Lecturer: A row of parallel fins is defined by spacers. Sacrificial lines of width M, the mandrels, are laid down at the pitch P = 60 nm. A spacer of width S is formed on each mandrel wall, the mandrels are removed, and the spacers mask the etch of the fins. We work in a cross-section perpendicular to the lines, take all walls as vertical, and let each fin copy the position and the width of its spacer. The target fin pitch is P/2 = 30 nm, and the nominal spacer width is assumed to be S₀ = 7 nm.

A pitch is the distance between the centres of neighbouring fins. The core pitch c spans a removed mandrel, the gap pitch g spans the opening between two mandrels, and the pitch walk is the signed difference Δ = c − g. The specification is |Δ| ≤ D, with D = 3 nm. All errors below are mutually independent Gaussian variables of zero mean. Their standard deviations are assumed parameters, so the statistical results belong to this model.

(a) Find the mandrel width M₀ that makes the two pitches equal. Then find the pitches, the open spaces between the fins and Δ on a die with M = 24 nm and S = 7.3 nm.

(b) From die to die let M = M₀ + u and S = S₀ + v, with P fixed. All mandrels on a die share u, and all spacers share v. The assumed standard deviations are σ_M = 0.6 nm for u and σ_S = 0.25 nm for v. Find the standard deviation of Δ and the fraction of dies that fail the specification.

(c) Add local errors, drawn separately for each line, with assumed standard deviations τ_X = 0.3 nm for a mandrel's position, τ_M = 0.4 nm for its width and τ_S = 0.2 nm for a spacer's width. Find the standard deviation of Δ for one pair of adjacent pitches, and that of its mean over N = 10 consecutive mandrel periods.

(d) Return to the errors of (b). Suppose that u is measured without error before the spacers are formed, and that the spacer target is changed by −ku, with 0 ≤ k ≤ 1 and v unaffected. Find the smallest k that puts D at three standard deviations of Δ, and the resulting spread of the fin width.

Student: For (a), there is a spacer on each side of the mandrel. Why isn't the core pitch M + 2S?

Lecturer: That length runs from outer edge to outer edge, and a pitch runs from centre to centre. Put the centre of mandrel n at nP. Its right wall is at nP + M/2, and its right spacer extends from there to nP + M/2 + S. The left spacer is the mirror image. The centres of the left and right fins are therefore

Lₙ = nP − (M + S)/2,  Rₙ = nP + (M + S)/2.  (1)

The core pitch is Rₙ − Lₙ and the gap pitch is Lₙ₊₁ − Rₙ, so

c = M + S,  g = P − M − S,  (2)

Δ = 2(M + S) − P.  (3)

The open space left by the mandrel has width M. The open space in the gap is g less two half fins, or P − M − 2S. These formulas describe separate fins as long as M, S and P − M − 2S are positive.

Student: Then Δ = 0 requires M₀ = P/2 − S₀ = 30 nm − 7 nm = 23 nm. On the given die,

c = 24 nm + 7.3 nm = 31.3 nm,
g = 60 nm − 31.3 nm = 28.7 nm,
Δ = 2.6 nm,

which meets the specification. But the two pitches still average to 30 nm. In what sense has anything walked?

Lecturer: By (2), c + g = P for every M and S, so the mean pitch carries no information about Δ. The individual pitches are c = P/2 + Δ/2 and g = P/2 − Δ/2. By (1) and (3), each right fin has moved by +Δ/4 from its nominal position and each left fin by −Δ/4, here by 0.65 nm in opposite directions. The open spaces are 24.0 nm in the core and 21.4 nm in the gap. Their difference is M − (P − M − 2S), which is Δ again, because all the fins have the same width.

Student: For (b), each pitch has the variance σ_M² + σ_S². If I add the variances of the two pitches, I get 2(σ_M² + σ_S²) for their difference. Is anything missing?

Lecturer: The covariance is missing. Since M₀ + S₀ = P/2, equation (2) gives c = P/2 + (u + v) and g = P/2 − (u + v). Whatever one pitch gains, the other loses. With angle brackets for the mean over dies, and ⟨uv⟩ = 0 by independence,

Cov(c, g) = −⟨(u + v)²⟩ = −(σ_M² + σ_S²).

The correlation coefficient is −1. The variance of the difference is Var(c) + Var(g) − 2 Cov(c, g), so

σ_Δ² = 4(σ_M² + σ_S²).  (4)

Squaring Δ = 2(u + v) and averaging gives the same result. The independent quantities are u and v, and both pitches are built from their sum.

Student: With the data,

σ_Δ² = 4 × (0.3600 nm² + 0.0625 nm²) = 1.69 nm²,

so σ_Δ = 1.30 nm. That is less than half of D, and the mean of Δ is zero. Does the covariance change the number of failures by much?

Lecturer: A sum of independent Gaussian variables is Gaussian, so Δ has the density exp[−Δ²/(2σ_Δ²)]/(σ_Δ√(2π)). The failing fraction f is twice the integral of this density from D to infinity. The substitution t = Δ/(√2 σ_Δ) gives

f = erfc[D/(√2 σ_Δ)],  (5)

where erfc(z) is 2/√π times the integral of exp(−t²) from z to infinity. Here D/σ_Δ = 3 nm/1.30 nm = 2.31, and f = 2.1 %. Without the covariance you would have a standard deviation of 0.92 nm and a fraction of 0.11 %, too small by a factor of 19.

Student: That integral runs to infinity, yet the geometry needs three positive widths. How far away are those limits?

Lecturer: The widths M, S and P − M − 2S have the standard deviations σ_M, σ_S and √(σ_M² + 4σ_S²) = 0.78 nm. Measured in its own standard deviation, the mean width closest to zero is 28 standard deviations above it. In (5) we extend the linear relation (3) over the whole Gaussian distribution as a premise of the model.

Student: Part (c) also has independent errors in mandrel and spacer widths. Why can't I put τ_M and τ_S into (4) and add the result?

Lecturer: Equation (4) used one M for both mandrels that bound a gap, one S for all their spacers, and a fixed distance between the mandrel centres. Local errors remove all three premises, so we go back to the positions. Let mandrel n be shifted by xₙ and have the extra width mₙ, and let its left and right spacers have the extra widths ℓₙ and rₙ. Then

Lₙ = nP + xₙ − (M + mₙ)/2 − (S + ℓₙ)/2,
Rₙ = nP + xₙ + (M + mₙ)/2 + (S + rₙ)/2.

The core pitch of mandrel n minus the gap pitch on its right is Δₙ = (Rₙ − Lₙ) − (Lₙ₊₁ − Rₙ) = 2Rₙ − Lₙ − Lₙ₊₁. Inserting the positions and using 2(M + S) − P = 2(u + v), we get

Δₙ = 2(u + v) + (xₙ − xₙ₊₁) + (3mₙ + mₙ₊₁)/2 + (ℓₙ + 2rₙ + ℓₙ₊₁)/2.  (6)

Student: The mandrel weights 3/2 and 1/2 add up to 2, and so do the spacer weights 1/2, 1 and 1/2. Doesn't that bring back the factor 4?

Lecturer: It does when the errors are equal from line to line, because then the weights add before they are squared. For independent errors each weight is squared first. The position errors give 1 + 1 = 2, the mandrel widths give 9/4 + 1/4 = 5/2, and the spacer widths give 1/4 + 1 + 1/4 = 3/2. Hence

Var(Δₙ) = 4(σ_M² + σ_S²) + 2τ_X² + (5/2)τ_M² + (3/2)τ_S².  (7)

Student: Term by term that is

Var(Δₙ) = 1.69 nm² + 0.18 nm² + 0.40 nm² + 0.06 nm² = 2.33 nm²,

so the standard deviation for one pair is 1.53 nm. My shortcut would have assigned 0.80 nm² to the local width errors in place of 0.46 nm², and it would have missed the position term. With the new standard deviation, (5) gives 4.9 %. Is that now the fraction of failing dies?

Lecturer: It is the probability that one specified pair of pitches on a randomly chosen die fails. In (b) all pairs on a die had the same Δ, so pairs and dies failed together. Now the pairs differ. If a die fails whenever any of its pairs does, then 4.9 % is a lower bound on the fraction of failing dies.

Student: Then average over the N periods. Can I divide the local variance by N?

Lecturer: That would require uncorrelated terms, but Δₙ and Δₙ₊₁ both contain xₙ₊₁, mₙ₊₁ and ℓₙ₊₁. Sum (6) from n = 0 to N − 1 and collect the weight of each error.

The position errors cancel in pairs and leave x₀ − x_N, so their squared weights add to 2.

The first mandrel width has the weight 3/2, the last has 1/2, and the N − 1 between them have 2 each. The squares add to 5/2 + 4(N − 1) = 4N − 3/2.

The N right spacers have the weight 1. The first and last left spacers have 1/2, and the N − 1 between them have 1. The squares add to N + 1/2 + (N − 1) = 2N − 1/2.

Dividing the sum by N divides its variance by N². The shared term 2(u + v) is the same in every period and passes through the average unchanged. The mean walk therefore has the variance

V_N = 4(σ_M² + σ_S²) + [2τ_X² + (4N − 3/2)τ_M² + (2N − 1/2)τ_S²]/N².  (8)

Student: For N = 1 this returns (7). For N = 10 it gives

V_N = 1.690 nm² + 0.071 nm² = 1.761 nm²,

a standard deviation of 1.33 nm. As N grows, the local part tends to zero and the shared part stays.

Lecturer: So (4) has two meanings in this model. It is the variance of every pair's walk when local errors are absent, and it is the variance of a die's mean walk in the limit of many periods when they are present.

Student: In (d) we need σ_Δ = D/3 = 1.00 nm. Why not simply make the spacer more reproducible?

Lecturer: The mandrel supplies 85 % of the variance in (4). Even with σ_S = 0 you would have σ_Δ = 2σ_M = 1.20 nm, which exceeds the target. The mandrel term has to be reduced or compensated. With the correction, the spacer width is S = S₀ − ku + v, and (3) becomes Δ = 2[(1 − k)u + v]. The fin width W equals S, so the two variances are

σ_Δ² = 4[(1 − k)²σ_M² + σ_S²],  σ_W² = k²σ_M² + σ_S².  (9)

Student: Then why not take k = 1? The mandrel error drops out of Δ, and σ_Δ = 2σ_S = 0.50 nm.

Lecturer: It drops out of Δ and enters the fin width in full. The second formula in (9) then gives σ_W = 0.65 nm, which is 2.6 times the uncorrected value of 0.25 nm. Between k = 0 and k = 1, σ_Δ falls and σ_W rises monotonically, so the smallest k that meets the target also gives the smallest spread of fin width among those that meet it. Setting σ_Δ = D/3 in (9) gives (1 − k)²σ_M² = D²/36 − σ_S², and the root with k ≤ 1 is

k = 1 − √(D²/36 − σ_S²)/σ_M.  (10)

It lies between 0 and 1 when σ_S² ≤ D²/36 ≤ σ_M² + σ_S², which our data satisfy.

Setting σ_Δ = D/3 in (9) picks out one point of a trade-off, which we see by plotting both standard deviations against k at fixed σ_M = 0.6 nm and σ_S = 0.25 nm. From k = 0 to k = 1, σ_Δ falls from 1.30 nm to 0.50 nm, while σ_W rises from 0.25 nm to 0.65 nm. The curve of σ_W starts out flat, so the fin width has gained only a small part of that extra spread when σ_Δ crosses the target at the k given by (10).

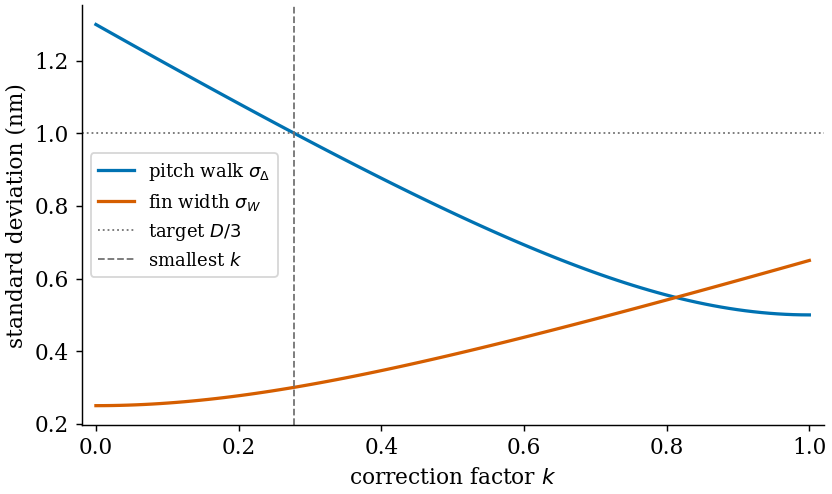

Student: The square root is

√(0.2500 nm² − 0.0625 nm²) = 0.433 nm,

so k = 1 − 0.433 nm/0.6 nm = 0.278. The fin width then has

σ_W = √(0.0279 nm² + 0.0625 nm²) = 0.301 nm.

Lecturer: By (5), the failing fraction falls from 2.1 % to erfc(3/√2) = 0.27 %, while the standard deviation of the fin width grows by 20 %. By (4), the same failing fraction is reached without the correction if σ_M is lowered from 0.6 nm to 0.433 nm, and the standard deviation of the fin width then stays at 0.25 nm.